\section*{Change of interface cohesion by a segregated solute (Rice--Wang)}

A solute that sits at a grain boundary changes the reversible work needed to pull the boundary apart. If the free energy of the solute is lower on the two new surfaces than at the boundary, part of the work of separation is supplied by the solute, and the boundary is less cohesive. This page derives that statement for a fixed amount of solute, including the contribution from the numbers of available sites.

\subsection*{Symbols and sign conventions}

\begin{itemize}
\item $W$ is the reversible work of separation per unit boundary area, and $W_0$ is its value without solute.
\item $C$ is the number of solute atoms per unit boundary area. After separation the same $C$ is the sum over both surfaces, so each surface carries $C/2$.
\item $N_b$ is the number of solute sites per unit area of boundary, and $N_s$ is the number per unit area of one free surface.
\item $g_b$ and $g_s$ are the standard free energies of segregation per atom: the free energy change when one solute atom moves from a specified site inside a grain to a specified site at the boundary or on a surface. For a substitutional solute, the move is an exchange with a host atom. Configurational entropy is not included. A negative value favours segregation.
\item $k_B$ is the Boltzmann constant and $T$ the absolute temperature.
\end{itemize}

\subsection*{Premises}

\begin{enumerate}
\item The separation is reversible and isothermal. The grains are free of stress in the initial and the final state, and the external pressure is zero.
\item No solute enters or leaves the separating region. All solute of the boundary ends up on the two surfaces, which are equivalent and share it equally.
\item The sites of each kind are equivalent. A site holds at most one solute atom, and solute atoms do not interact, so $g_b$ and $g_s$ do not depend on $C$.
\item For the final linear formula the coverage is dilute: $C\ll N_b$ and $C\ll 2N_s$.
\end{enumerate}

\subsection*{Step 1: work as a difference of free energies}

For a closed system at constant temperature, the reversible work done on it equals the increase of its Helmholtz free energy $F$. With boundary area $A$,
\begin{equation}
W=\frac{F_{\mathrm{fin}}-F_{\mathrm{in}}}{A}.
\label{eq:work}
\end{equation}
Let $\gamma_b$ be the excess free energy per area of the clean boundary and $\gamma_s$ that of one clean surface. The grains contribute the same free energy before and after separation, so without solute
\begin{equation}
W_0=2\gamma_s-\gamma_b .
\label{eq:clean}
\end{equation}

\subsection*{Step 2: free energy of mixing on a set of sites}

Take $M=NA$ equivalent sites with $n=CA$ solute atoms on them. The number of arrangements is
\begin{equation}
\Omega=\frac{M!}{n!\,(M-n)!}.
\end{equation}
For a large area, Stirling's formula $\ln M!\simeq M\ln M-M$ applies to each factorial. The linear terms cancel, which leaves
\begin{equation}
\ln\Omega\simeq -n\ln\frac{n}{M}-(M-n)\ln\!\left(1-\frac{n}{M}\right).
\end{equation}
All arrangements have the same energy, so they contribute $-k_BT\ln\Omega$ to the free energy. Per unit area this is
\begin{equation}
m(C,N)=k_BT\left[C\ln\frac{C}{N}+(N-C)\ln\!\left(1-\frac{C}{N}\right)\right].
\label{eq:mix}
\end{equation}

\subsection*{Step 3: the two end states}

Let $\psi$ be the free energy of placing one solute atom on a specified site inside a grain. By the definition of the segregation energies, a specified boundary site costs $\psi+g_b$ and a specified surface site costs $\psi+g_s$. The excess free energy per area of the boundary is then
\begin{equation}
f_b(C)=\gamma_b+C(\psi+g_b)+m(C,N_b).
\label{eq:fb}
\end{equation}
The two surfaces together have
\begin{equation}
f_s(C)=2\gamma_s+C(\psi+g_s)+2\,m(C/2,N_s).
\end{equation}
Inserting $C/2$ and $N_s$ into \eqref{eq:mix} gives
\begin{equation}
2\,m(C/2,N_s)=k_BT\left[C\ln\frac{C}{2N_s}+(2N_s-C)\ln\!\left(1-\frac{C}{2N_s}\right)\right]=m(C,2N_s).
\label{eq:double}
\end{equation}
With equal sharing, the pair of surfaces therefore has the mixing free energy of one set of $2N_s$ sites per unit area.

\subsection*{Step 4: work at fixed coverage}

The same number of solute atoms is present in both states, so $C\psi$ cancels in $W=f_s(C)-f_b(C)$. With \eqref{eq:clean} and \eqref{eq:double},
\begin{equation}
W=W_0-C(g_b-g_s)+m(C,2N_s)-m(C,N_b).
\label{eq:full}
\end{equation}
This holds under premises 1 to 3, without the dilute premise. If $2N_s=N_b$, the two mixing terms cancel at every coverage that the sites can hold.

The same result can be written with chemical potentials. Differentiating \eqref{eq:fb} and the corresponding $f_s$ gives
\begin{equation}
\mu_b=\psi+g_b+k_BT\ln\frac{C}{N_b-C},\qquad
\mu_s=\psi+g_s+k_BT\ln\frac{C}{2N_s-C}.
\label{eq:mu}
\end{equation}
Since $W=f_s-f_b$, its derivative with respect to $C$ is $\mu_s-\mu_b$. Integration from the clean boundary yields
\begin{equation}
W=W_0-\int_0^C\left[\mu_b(C_1)-\mu_s(C_1)\right]dC_1 .
\label{eq:integral}
\end{equation}
Each added solute atom lowers $W$ by the drop in chemical potential that it undergoes when the boundary is replaced by the two surfaces at the same total coverage.

\subsection*{Step 5: dilute coverage}

For $C\ll N$, the series of the logarithm gives
\begin{equation}
(N-C)\ln\!\left(1-\frac{C}{N}\right)=-C+\frac{C^2}{2N}+\dots
\end{equation}
The terms $-C$ cancel between the two mixing functions in \eqref{eq:full}, and so do the terms in $C\ln C$. What remains is
\begin{equation}
m(C,2N_s)-m(C,N_b)=-k_BT\,C\ln\frac{2N_s}{N_b}
+\frac{k_BT\,C^2}{2}\left(\frac{1}{2N_s}-\frac{1}{N_b}\right)+\dots
\end{equation}
To first order in $C$ the work of separation is therefore
\begin{equation}
\boxed{\,W=W_0-C\left[g_b-g_s+k_BT\ln\frac{2N_s}{N_b}\right]\,}
\label{eq:result}
\end{equation}
For $2N_s=N_b$ this becomes the Rice--Wang form
\begin{equation}
W=W_0-C\,(g_b-g_s).
\label{eq:rw}
\end{equation}

The short form can also be kept for other site numbers if both standard free energies refer to one common coverage $C^\ast$. Define
\begin{equation}
g_b^\ast=g_b+k_BT\ln\frac{C^\ast}{N_b},\qquad
g_s^\ast=g_s+k_BT\ln\frac{C^\ast}{2N_s}.
\end{equation}
The difference $g_b^\ast-g_s^\ast$ equals the bracket in \eqref{eq:result}, and $C^\ast$ drops out. Before inserting segregation energies into \eqref{eq:rw}, establish which standard state they use. Energies defined per specified site need the logarithm; energies defined at a common total coverage already contain it.

\subsection*{Reading the sign}

At fixed $C$, $T$ and site densities, \eqref{eq:result} gives
\begin{equation}
\frac{\partial W}{\partial g_s}=C,\qquad \frac{\partial W}{\partial g_b}=-C .
\end{equation}
Stronger surface segregation means a more negative $g_s$, and it lowers $W$. Stronger boundary segregation at the same coverage means a more negative $g_b$, and it raises $W$. For $2N_s=N_b$, the solute weakens the boundary when $g_s<g_b$ and strengthens it when $g_s>g_b$. The sign of $g_b$ alone does not decide between the two cases.

\subsection*{How the segregation energies enter the coverage}

Let a fraction $x$ of the solute sites inside the grains be occupied, again without interaction. The counting of Step 2 gives the chemical potential $\psi+k_BT\ln[x/(1-x)]$ there. Setting it equal to $\mu_b$ in \eqref{eq:mu} gives the Langmuir--McLean isotherm
\begin{equation}
\frac{C}{N_b-C}=\frac{x}{1-x}\,\exp\!\left(-\frac{g_b}{k_BT}\right).
\label{eq:iso}
\end{equation}
A negative $g_b$ thus makes the occupied fraction at the boundary larger than $x$. The isotherm fixes $C$ if the boundary was equilibrated with the grains before separation. Equation \eqref{eq:result} itself does not require this equilibrium: $C$ may be any dilute coverage that stays fixed while the boundary opens. If $C$ was set at a different temperature, that temperature belongs in \eqref{eq:iso}, while the temperature of separation belongs in \eqref{eq:result}.

\subsection*{Why the fixed coverage has to be stated}

Suppose instead that the separation is slow enough for solute to flow from a reservoir at constant chemical potential $\mu$. The boundary starts in equilibrium with the reservoir, $\mu_b(C)=\mu$, at coverage $C$, and the surfaces end at a total coverage $C'$ set by $\mu_s(C')=\mu$. The free energy of the reservoir changes by $-\mu(C'-C)$ per unit area, so the work becomes
\begin{equation}
W_\mu=f_s(C')-f_b(C)-\mu(C'-C).
\end{equation}
Subtracting this from $W=f_s(C)-f_b(C)$ and inserting \eqref{eq:mu} gives
\begin{equation}
W-W_\mu=k_BT\left[C\ln\frac{C}{C'}+(2N_s-C)\ln\frac{2N_s-C}{2N_s-C'}\right].
\end{equation}
The function $f_s$ is convex, because
\begin{equation}
\frac{d^2f_s}{dC^2}=k_BT\left(\frac{1}{C}+\frac{1}{2N_s-C}\right)>0 .
\end{equation}
It lies above its tangent at $C'$, whose slope is $\mu$, hence $W_\mu\le W$. Equality holds for $C'=C$. Solute supply during separation can lower the work further, and \eqref{eq:result} does not contain that part.

\subsection*{Numerical illustration: P at a boundary in electroless Ni}

Consider a model boundary in an electroless Ni film with P as the segregated solute. The separation takes place at 300 K, with a fraction 0.1 of the boundary sites occupied. The following parameters are assumed:

\begin{itemize}
\item clean work of separation $W_0$: 3.5 J/m$^2$;
\item boundary sites $N_b$: 15 nm$^{-2}$;
\item sites on each surface $N_s$: 15 nm$^{-2}$;
\item standard free energy of segregation to the boundary $g_b$: $-0.5$ eV;
\item standard free energy of segregation to a surface $g_s$: $-1.0$ eV.
\end{itemize}

Both segregation energies are defined per specified site, so the logarithm in \eqref{eq:result} is needed.

\textbf{Coverage.} The occupied fraction times $N_b$ gives $C$ = 1.50 nm$^{-2}$.

\textbf{Free energy per atom.} The difference $g_b-g_s$ is 0.500 eV. Here $N_s=N_b$, so the site term is $k_BT\ln 2$ = 0.0179 eV. The bracket in \eqref{eq:result} is their sum, 0.518 eV.

\textbf{Work of separation.} Multiplication by $C$ gives a loss of 0.124 J/m$^2$, of which the site term supplies 0.00431 J/m$^2$. The result is
\begin{equation}
W=3.376\ \mathrm{J/m^2}.
\end{equation}

\textbf{Check of the dilute step.} Equation \eqref{eq:full}, which keeps all orders in $C$, gives 3.375 J/m$^2$. The two values differ by 0.16 mJ/m$^2$, which is less than one hundredth of the loss.

The two curves start together at low coverage and separate as the boundary fills, with the full result falling below the dilute line. They show the site contribution $W-W_0+C(g_b-g_s)$ from \eqref{eq:full} and \eqref{eq:result} against the occupied fraction $C/N_b$, at fixed $T$ = 300 K and $N_b=N_s$ = 15 nm$^{-2}$. The dilute formula therefore underestimates the reduction of $W$ by the site term, and increasingly so at higher coverage.

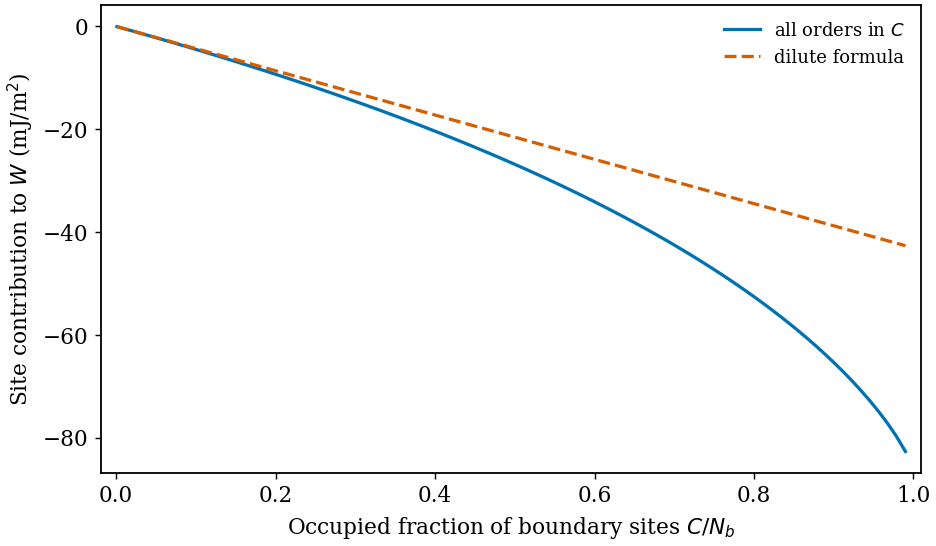

\textbf{Effect of stronger surface segregation.} If $g_s$ is made more negative by 0.1 eV at the same coverage, $W$ falls by a further 0.0240 J/m$^2$.

These numbers belong to the model boundary defined by the assumed parameters. In this model P lowers the cohesion because it is bound more strongly to the free surfaces than to the boundary, and the larger number of surface sites adds to the reduction.